## How does the path-integral pressure estimator scale with temperature, mass, stiffness, volume and bead number?

> I run path-integral Monte Carlo for a crystal of atoms with the mass of silicon at 80 K. I can get the pressure from the kinetic energy and the virial, or from a formula that contains ring centroids. Are the two equivalent? Which dimensionless groups matter, where do the regimes change, and how many beads do I need?

**Short answer.** The two forms are two changes of variable in one partition function, so they have the same mean at every bead number $P$ if the rings neither exchange nor wind. For a harmonic model crystal the vibrational pressure is $3\gamma kT\,G_P(u)/v$ with $u=\hbar\omega/kT$. The crossovers lie at $u=2$ (classical to zero-point) and $u=2P$ (converged to bead-limited).

### 1. The estimator

Let $N$ atoms of mass $m$ occupy a periodic cell of side $L$ and volume $V=L^d$ in $d$ dimensions. The potential energy is $U(\mathbf r;L)$, $p$ is the pressure, $k$ without an index is Boltzmann's constant, and $\beta=1/kT$. With the primitive action,

$$Z_P=\left(\frac{mP}{2\pi\beta\hbar^2}\right)^{dNP/2}\!\int\! d\mathbf r\; e^{-\beta S-(\beta/P)\sum_j U(\mathbf r_j;L)},\qquad S=\frac{mP}{2\beta^2\hbar^2}\sum_{i,j}|\mathbf r_{i,j}-\mathbf r_{i,j+1}|^2 .$$

Here $i$ labels atoms and $j$ labels beads. Scaling $L\to\lambda L$ gives $d\,pV=kT\,\partial\ln Z_P/\partial\lambda$ at $\lambda=1$.

**Scale every bead.** The Jacobian is $\lambda^{dNP}$ and $S$ grows as $\lambda^2$, so

$$d\,pV=dNP\,kT-2\langle S\rangle-\langle W\rangle=2\langle K\rangle-\langle W\rangle,\qquad W=\frac1P\sum_j\frac{d}{d\lambda}U(\lambda\mathbf r_j;\lambda L)\Big|_{\lambda=1}.$$

The second equality uses $\langle K\rangle=(m/\beta)\,\partial\ln Z_P/\partial m=dNP\,kT/2-\langle S\rangle$. The derivative $W$ contains $\sum_i\mathbf r_i\cdot\nabla_iU$ plus $L\,\partial U/\partial L$. The second part carries the motion of the periodic images and any explicit volume dependence.

**Scale the centroids.** Write $\mathbf r_{i,j}=\mathbf r_{c,i}+\mathbf y_{i,j}$ and hold $\mathbf y$ fixed. The springs do not change and the Jacobian is $\lambda^{dN}$, so

$$pV=NkT-\frac{1}{dP}\Big\langle\sum_j\Big[\sum_i\mathbf r_{c,i}\cdot\nabla_iU(\mathbf r_j)+L\frac{\partial U}{\partial L}\Big]\Big\rangle .$$

This step needs each ring to close on its own atom without winding around the cell. The all-bead form does not need that, because exchanged or winding spring lengths also scale with $\lambda$.

Two limits follow.

- For $U\to0$ the centroid form gives $pV=NkT$ at every $P$.
- If $U$ scales as $\lambda^n$, then $d\,pV=2\langle K\rangle-n\langle U\rangle$. A neutral three-dimensional cell in which all charges are particles with Coulomb interactions has $n=-1$, hence $3pV=2\langle K\rangle+\langle U\rangle$.

### 2. A model crystal and its dimensionless groups

Take $d=3$ and bind each atom to a site that moves with the cell:

$$U=N\varphi(v)+\tfrac12\kappa(v)\sum_i|\mathbf r_i-\mathbf R_i|^2,\qquad \omega=\sqrt{\kappa/m}\propto v^{-\gamma},\qquad v=V/N .$$

The exponent $\gamma$ is a positive constant. The static pressure is $-\varphi'(v)$, and the rest is the vibrational pressure $p_{\rm vib}$.

The quantities $p_{\rm vib},kT,\hbar,m,\kappa,v$ form three groups: $p_{\rm vib}v/kT$, $u=\hbar\omega/kT$ and $\kappa v^{2/3}/kT$. The third drops out, because the Gaussian integrals run over all space and $v$ enters them through $\omega$ alone. What remains is a function of $u$, $\gamma$ and $P$.

To find it, expand each ring in its normal modes $q=0,\dots,P-1$. Equipartition gives mode $q$ the harmonic energy $\tfrac12kT\,b_q$ per Cartesian direction, with

$$b_q=\frac{u^2}{u^2+4P^2\sin^2(\pi q/P)} .$$

Set $\sinh a=u/2P$. The logarithmic derivative of $\prod_q[4\sinh^2a+4\sin^2(\pi q/P)]=4\sinh^2(Pa)$ then sums the modes:

$$G_P(u)\equiv\sum_q b_q=P\tanh a\,\coth(Pa),\qquad G_\infty(u)=\frac u2\coth\frac u2 .$$

The mean spring energy per direction is $\tfrac12kT(P-G_P)$. Hence the kinetic and harmonic energies agree at every $P$: $\langle K\rangle=\langle U_h\rangle=\tfrac32NkT\,G_P$. Under scaling $U_h\propto\lambda^{2-6\gamma}$, so

$$3p_{\rm vib}V=2\langle K\rangle-(2-6\gamma)\langle U_h\rangle\quad\Rightarrow\quad \boxed{p_{\rm vib}=\frac{3\gamma kT}{v}\,G_P(u)} .$$

At $\gamma=\tfrac12$ the harmonic part has the Coulomb degree $n=-1$.

### 3. Limits and leading corrections

**Small $u$ (hot, heavy or soft):**
$$G_P=1+\frac{u^2}{12}\Big(1-\frac1{P^2}\Big)+O(u^4).$$
The classical pressure $3\gamma kT/v$ contains neither $m$ nor $\kappa$. Its first quantum correction, relative to it, is $\hbar^2\kappa/(12mk^2T^2)$ for $P\to\infty$.

**Large $u$ after $P\to\infty$ (cold, light or stiff):**
$$G_\infty=\frac u2\left(1+2e^{-u}+\dots\right),\qquad p_{\rm vib}\to\frac{3\gamma\hbar\omega}{2v}\propto\kappa^{1/2}m^{-1/2}.$$

**Large $P$ at fixed $u$:**
$$G_P=G_\infty-\frac1{P^2}\left[\frac{u^3}{16}\coth\frac u2-\frac{u^4}{96\sinh^2(u/2)}\right]+O(P^{-4}).$$
For large $u$ the relative error is therefore $-u^2/8P^2$.

**Large $u$ at fixed $P\ge2$:**
$$G_P=P-\frac{2P^3}{u^2}+\dots$$
The pressure then tends to $3\gamma PkT/v$ and vanishes as $T\to0$, so the limits $T\to0$ and $P\to\infty$ do not commute. If both $u$ and $P$ grow at fixed $x=u/2P$, then $G_P/(u/2)\to1/\sqrt{1+x^2}$, which joins the two behaviours.

**Volume.** At large $v$, $u$ is small and $p_{\rm vib}\propto v^{-1}$. At small $v$, $u$ is large and $p_{\rm vib}\propto v^{-1-\gamma}$ for $P\to\infty$.

**The exponent $\gamma$.** In $3p_{\rm vib}V$ the kinetic part is $2\langle K\rangle$ and the virial part is $(6\gamma-2)\langle K\rangle$. For $\gamma\to0$ they cancel. The virial part changes sign at $\gamma=\tfrac13$, equals the kinetic part at $\gamma=\tfrac23$, and dominates for large $\gamma$.

### 4. Where the crossovers lie

Equating the leading asymptotes $1$ and $u/2$ gives $u=2$. Equating $u/2$ and $P$ gives $u=2P$. In terms of temperature,

$$T_{\rm q}=\frac{\hbar\omega}{2k},\qquad T_P=\frac{T_{\rm q}}P .$$

Above $T_{\rm q}$ the classical asymptote applies, between $T_P$ and $T_{\rm q}$ the zero-point one, and below $T_P$ the bead-limited one. With the other parameters fixed, $u=2$ also defines a crossover mass $mu^2/4$, a crossover stiffness $4\kappa/u^2$ and a crossover volume $v(u/2)^{1/\gamma}$.

### 5. Statistical noise

Let $s^2$ be the variance, in units of $(kT)^2$, of the contribution of one Cartesian direction of one atom to $3pV$. The mode amplitudes are independent Gaussians. With $B_P=\sum_qb_q^2=G_P-\tfrac u2\,\partial G_P/\partial u$,

$$s_{\rm all}^2=2\left(P-6\gamma G_P+9\gamma^2B_P\right),\qquad s_{\rm cen}^2=2\left(1-6\gamma+9\gamma^2B_P\right).$$

One independent configuration of $N$ atoms gives a standard deviation $\sigma=(kT/v)\,s/\sqrt{3N}$.

- **Large $P$:** $s_{\rm all}^2$ grows as $2P$, while $s_{\rm cen}^2$ stays finite, with $B_\infty=\tfrac u4\coth\tfrac u2+\tfrac{u^2}{8\sinh^2(u/2)}$.
- **Small $\gamma$:** $s_{\rm cen}^2\to2$ while the mean vanishes, so the relative noise diverges as $1/\gamma$.
- **Large $\gamma$:** both variances approach $18\gamma^2B_P$.
- **Equal noise:** this occurs at $P-1=6\gamma(G_P-1)$. The centroid form is noisier when the right-hand side is larger.

### 6. Numbers at 80 K

The mass is 28.085 amu. The other parameters are assumed, so the results belong to the model: $\kappa=$ 12 eV/Å², $v=$ 20 Å³ per atom, $\gamma=$ 1, and $\varphi'(v)=0$ at this volume. The cell holds 216 atoms.

These inputs give $\hbar\omega=$ 42.3 meV and $u=$ 6.13. The classical-to-quantum crossover is at $T_{\rm q}=$ 245 K, so the crystal is on the zero-point side. At fixed stiffness the crossover mass is 264 amu; at fixed mass the crossover stiffness is 1.28 eV/Å². The crossover volume is 61.3 Å³ per atom.

For $P\to\infty$ the pressure is 510 MPa, against 166 MPa classically. The kinetic part supplies 170 MPa and the virial part 340 MPa. The thermal correction to the zero-point pressure is a fraction 0.00435.

| $P$ | $G_P$ | $p_{\rm vib}$ (MPa) | $\sigma_{\rm all}$ (MPa) | $\sigma_{\rm cen}$ (MPa) |
|---:|---:|---:|---:|---:|
| 1 | 1.00 | 166 | 6.14 | 6.14 |
| 4 | 2.45 | 406 | 6.71 | 9.93 |
| 16 | 3.02 | 501 | 10.8 | 9.44 |
| 64 | 3.08 | 509 | 23.7 | 9.33 |

The noise curves cross at $P=$ 13.0. At 4 beads the centroid form is noisier; at 16 and 64 beads it is quieter.

For a relative bead error $\epsilon$ at large $u$, the joint limit of section 3 gives

$$P_\epsilon=\frac{u}{2\sqrt{(1-\epsilon)^{-2}-1}}\simeq\frac{u}{\sqrt{8\epsilon}}\quad(\epsilon\ll1).$$

For $\epsilon=$ 0.01 the first expression yields 21.5, and solving $G_P=(1-\epsilon)G_\infty$ yields 21.4. Rounded up, that is the bead number for this model at 80 K. At fixed $\omega$ and $\epsilon$ in the large-$u$ regime it grows as $1/T$. With 16 beads the bead-limited regime begins near $T_P=$ 15.3 K.

On cooling, the $P\to\infty$ pressure levels off at its zero-point value, while the curves for 4 and 16 beads fall below it, the one with fewer beads at the higher temperature. The plot shows $p_{\rm vib}$ against temperature at fixed $m=$ 28.085 amu, $\kappa=$ 12 eV/Å², $v=$ 20 Å³ per atom and $\gamma=$ 1. Vertical lines mark $T_{\rm q}$ and the two bead-limited crossovers $T_P$.

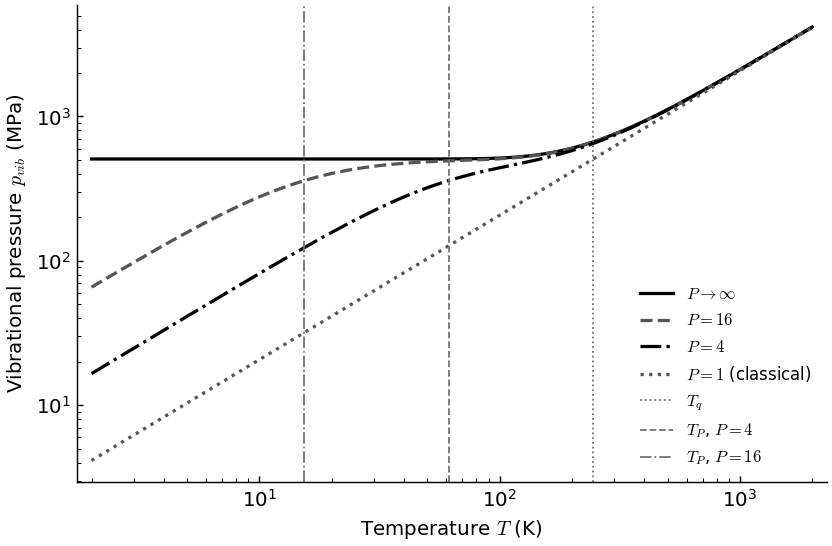

